Hi Nomvula,

You asked whether your damage code for silicon implanted into silicon can leave each recoil's energy where the recoil starts, instead of following the recoil. For the $m=1/3$ model you are using, no: follow the recoils. The plot shows how much is at stake, and where the shortcut would become harmless. It comes from a transport calculation for equal masses in a uniform, structureless target, without electronic stopping.

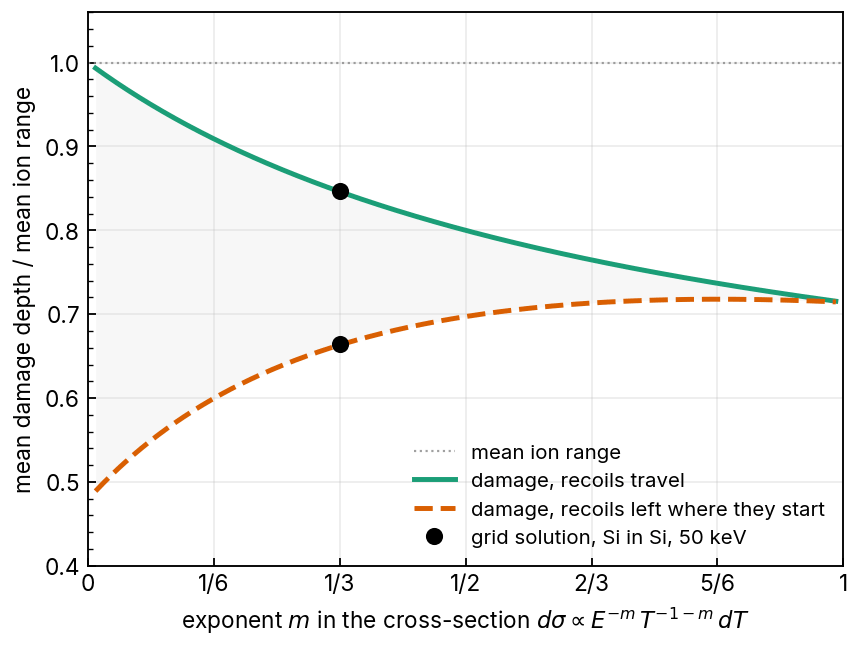

Start with the two black points. Their vertical separation, multiplied by the mean ion range of 35 nm at 50 keV, is the error in mean damage depth: between 6 and 7 nm. Now compare that separation with the distance from the upper point to the dotted line, which is the true offset between damage and stopped ions. The error is the larger of the two, so the shortcut would more than double the offset you want to predict.

The exponent $m$ sets the scale because it decides which recoils carry the energy. With $T$ the energy transferred by an atom of energy $E$, the energy handed over per interval of $T$ goes as $T\cdot T^{-1-m}=T^{-m}$. Near $m=0$ this is almost flat, so energetic recoils take a large share, and they travel far and forward. Near $m=1$ most of it goes into tiny transfers. Those recoils stop almost at once, and they leave nearly sideways, since for equal masses the cosine of their angle to the incoming path is $\sqrt{T/E}$.

For a working limit, suppose you can accept a 5% error in mean damage depth. On this axis that is about 0.04, or two small tick intervals. Follow the grey band to the right until it is that thin, and you'll find yourself past $m=2/3$. Only from there to the right edge is the shortcut good enough.

Don't use it for trends either. Between $m=1/6$ and $m=1/2$ the two curves slope in opposite directions, so the shortcut gets even the sign of the change in relative damage depth wrong.

One caution if you go to higher beam energies: a fast ion may begin with a large $m$, but the effective exponent falls as it slows down. A starting value on the right of the plot is therefore no licence to drop recoil transport for the whole track.

If all you need is the total damage energy, what counts is how much each recoil deposits, not where. With electronic stopping in your code, book only the part of $T$ that the recoil and its cascade would leave in atomic motion, not the whole of $T$. The total then comes out right without following the recoils.

Best,
Tomás